## Is the electronic entropy linear in temperature? Spin fluctuations and the $T^3$ term

### Where the assumption enters

Let $V$ be the volume of a crystal with a fixed number of atoms, $B$ its isothermal bulk modulus and $\alpha_V$ its volume expansion coefficient. The Maxwell relation $(\partial P/\partial T)_V=(\partial S/\partial V)_T$ gives

$$\alpha_V=\frac{1}{B}\left(\frac{\partial S}{\partial V}\right)_T .$$

Take additive entropies, $S=S_e+S_l$. The Debye lattice entropy at low temperature is $S_l=C_l/3\propto (T/\Theta_D)^3$. With $\gamma_l=-d\ln\Theta_D/d\ln V$ it contributes $\gamma_lC_l/(BV)$, which is proportional to $T^3$.

For the electrons one assumes

$$S_e=C_e=\tfrac{\pi^2}{3}k_B^2D(E_F)\,T ,$$

where $D(E_F)$ is the density of states of the whole crystal, mass enhancement included. With $\gamma_e=d\ln D(E_F)/d\ln V$,

$$\alpha_V=\frac{\gamma_eC_e+\gamma_lC_l}{BV}=aT+bT^3 .$$

For free electrons $D=3N/(2E_F)$ and $E_F\propto V^{-2/3}$ at fixed $N$, so $\gamma_e=2/3$.

The separation reads $a$ as the intercept and $b$ as the slope of $\alpha_V/T$ against $T^2$. It assigns the whole slope to the lattice because $S_e$ was taken as linear in $T$. In a metal with spin fluctuations, part of the mass enhancement comes from modes of finite relaxation rate, and this linearity has to be examined.

### A model of the fluctuations

Let $v$ be the volume per atom and $Q=qv^{1/3}$ the scaled wavevector. Each $Q$ carries three independent overdamped modes with the temperature-independent relaxation rate

$$\hbar\Gamma_Q=k_B\theta_1\,Q(\kappa^2+Q^2),\qquad 0<Q<Q_c=(6\pi^2)^{1/3}.$$

Here $1/\kappa^2$ is proportional to the exchange enhancement of the uniform susceptibility. A mode has the spectral weight $\Gamma_Q/[\pi(\omega^2+\Gamma_Q^2)]$ at $\omega>0$, and each frequency contributes the thermal free energy of a boson. Define $\theta=\theta_1\kappa^3$, $t=T/\theta$, $y=Q/\kappa$, $Y=Q_c/\kappa$, $G=y(1+y^2)$ and $x=\hbar\omega/k_BT$. The free energy per atom is then

$$f=\frac{3\kappa^3k_BT}{2\pi^3}\,t\int_0^\infty dx\,\ln(1-e^{-x})\,J(tx),\qquad J(w)=\int_0^Y\frac{y^2G}{w^2+G^2}\,dy .$$

### The first correction

Split the integrand with

$$\frac{G}{w^2+G^2}=\frac1G-\frac{w^2}{G(G^2+w^2)} .$$

The first part gives $J=\tfrac12\ln(1+Y^2)$. Since $\int_0^\infty\ln(1-e^{-x})dx=-\pi^2/6$, the corresponding entropy per atom is

$$s_1=\frac{k_BT}{4\pi\theta_1}\ln\!\left(1+\frac{Q_c^2}{\kappa^2}\right).$$

This is linear in $T$ and belongs to the mass-enhanced $D(E_F)$, hence to $a$.

The second part gives $-w^2j(w)$. With $s=y^2$ and the upper limit moved to infinity,

$$j(w)=\frac12\int_0^\infty\frac{ds}{(1+s)\,[s(1+s)^2+w^2]} .$$

The added tail is smaller than $\int_Y^\infty y^{-7}dy=1/(6Y^6)$. For $w\ll1$, divide the range at $\delta$ with $w^2\ll\delta\ll1$. The lower part gives $\tfrac12\ln(\delta/w^2)$. In the upper part $w^2$ can be dropped, and partial fractions give $\tfrac12(-\ln\delta-\tfrac32)$. The sum is independent of $\delta$:

$$j(w)\simeq\ln\frac1w-\frac34 .$$

The logarithm comes from slow, long-wavelength modes. A plain expansion in powers of $w$ would diverge there.

Now use $\int_0^\infty x^2\ln(1-e^{-x})dx=-\pi^4/45$, and let $\ell$ be the mean of $\ln x$ with the weight $-x^2\ln(1-e^{-x})$, normalised to one. Numerically $\ell=$ 0.8591. For $T\ll\theta$,

$$f_3=\frac{\pi\kappa^3k_B}{30\,\theta^3}\,T^4\ln\frac{t_0\theta}{T},\qquad \ln t_0=-\frac34-\ell ,$$

and $s_3=-\partial f_3/\partial T$ is

$$s_3=-\frac{2\pi\kappa^3k_B}{15\,\theta^3}\,T^3\left[\ln\frac{t_0\theta}{T}-\frac14\right].$$

For the expansion, let $\theta_1$ be independent of volume and define $\eta=-d\ln\kappa^2/d\ln V$, so that $\eta>0$ means an exchange enhancement that grows with volume. The prefactor $\kappa^3/\theta^3\propto\kappa^{-6}$ has the logarithmic volume derivative $3\eta$, while $\ln\theta$ has $-3\eta/2$. Therefore

$$\alpha_V=aT+bT^3-cT^3\ln\frac{T^*}{T},\qquad c=\frac{2\pi\,\eta\,\kappa^3k_B}{5\,\theta^3Bv},\qquad T^*=\theta\,e^{-3/2-\ell}.$$

### What the straight line then yields

Draw the tangent to $\alpha_V/T$ as a function of $T^2$ at temperature $T$. Its slope and intercept are

$$b'=b-c\left[\ln\frac{T^*}{T}-\frac12\right],\qquad a'=a-\frac{cT^2}{2} .$$

The intercept error vanishes as $T\to0$. The slope error grows logarithmically, so in this model cooling improves the electronic term but not the lattice term.

### Size for a model of palladium

The compiled room-temperature constants of Pd listed by Blaschke are $C_{11}=$ 227.1 GPa and $C_{12}=$ 176.04 GPa. They give $B=(C_{11}+2C_{12})/3=$ 193 GPa, which the model adopts as its low-temperature isothermal modulus. All other material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| volume per atom $v$ | 15 Å$^3$ |
| total linear coefficient $C_e/T$ | 10 mJ/(mol K$^2$) |
| $\gamma_e$, total | 2 |
| $\gamma_l$ | 2.2 |
| Debye temperature $\Theta_D$ | 275 K |
| $\kappa$ | 0.75 |
| $\theta$ | 300 K |
| $\eta$ | 5 |

With $C_l=\tfrac{12\pi^4}{5}k_B(T/\Theta_D)^3$ per atom, the uncorrected coefficients are $a=$ 1.15 × 10⁻⁸ K$^{-2}$ and $b=$ 1.18 × 10⁻¹⁰ K$^{-4}$. The fluctuation term has $c=$ 4.68 × 10⁻¹³ K$^{-4}$ and $T^*=$ 28.4 K.

For a tangent at 2 K, the two errors are:

- **Slope:** $(b-b')/b=$ 0.85 %. If $C_l$ is known, reading $b'$ as the lattice term lowers the inferred $\gamma_l$ by the same fraction.
- **Intercept:** $(a-a')/a=$ 0.0082 %.

Both errors are below one per cent, although the fluctuations matter much more in the linear term. From $s_1$, they supply 31 % of $C_e$. Its volume derivative,

$$\frac{\partial s_1}{\partial\ln V}=\frac{\eta k_BT}{4\pi\theta_1}\,\frac{Q_c^2}{\kappa^2+Q_c^2},$$

supplies 22 % of $a$. In this model the spin fluctuations therefore act mainly through the value of $\gamma_eC_e$, and the separation into $aT$ and $bT^3$ survives to the stated accuracy.

The relative errors of the slope and the intercept are plotted against the temperature $T$ of the tangent, on logarithmic axes, for the palladium model with $\kappa=$ 0.75, $\theta=$ 300 K, $\eta=$ 5 and the other parameters as listed above. On cooling, the intercept error falls as $T^2$, while the slope error slowly rises.

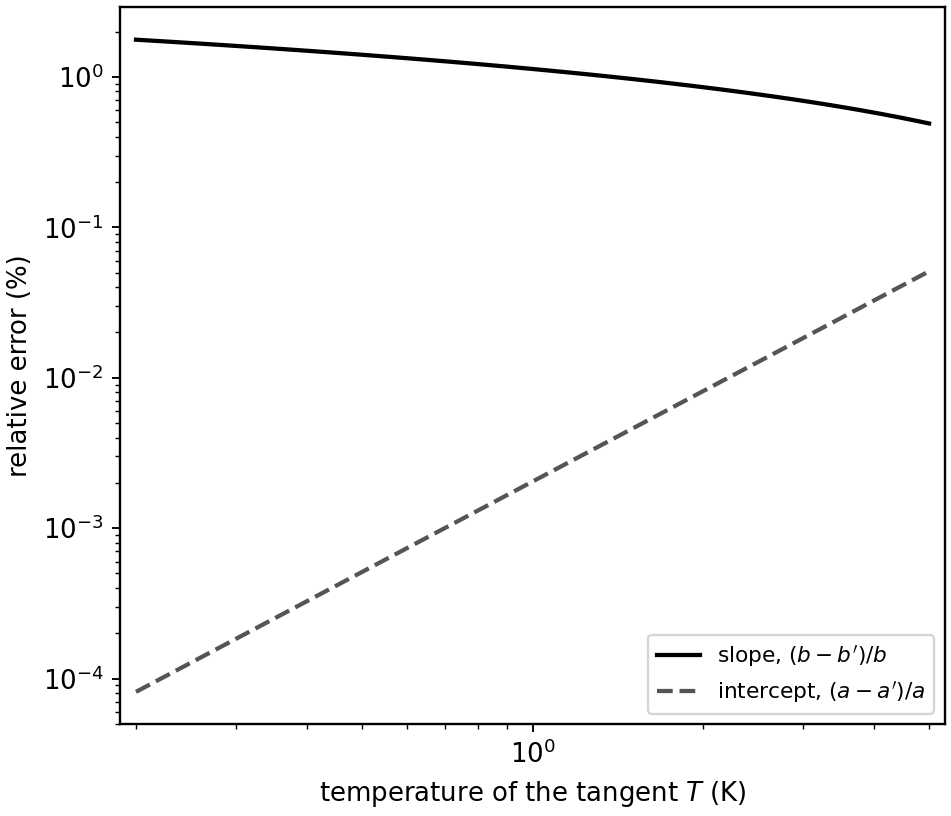

The outcome depends strongly on the enhancement. At fixed $\theta_1$, $\eta$, $B$ and $v$, $c\propto\kappa^{-6}$, so doubling the exchange enhancement multiplies $c$ by 8. The logarithmic formula continues to require $T\ll\theta$, and $\theta\propto\kappa^3$ falls as the enhancement rises.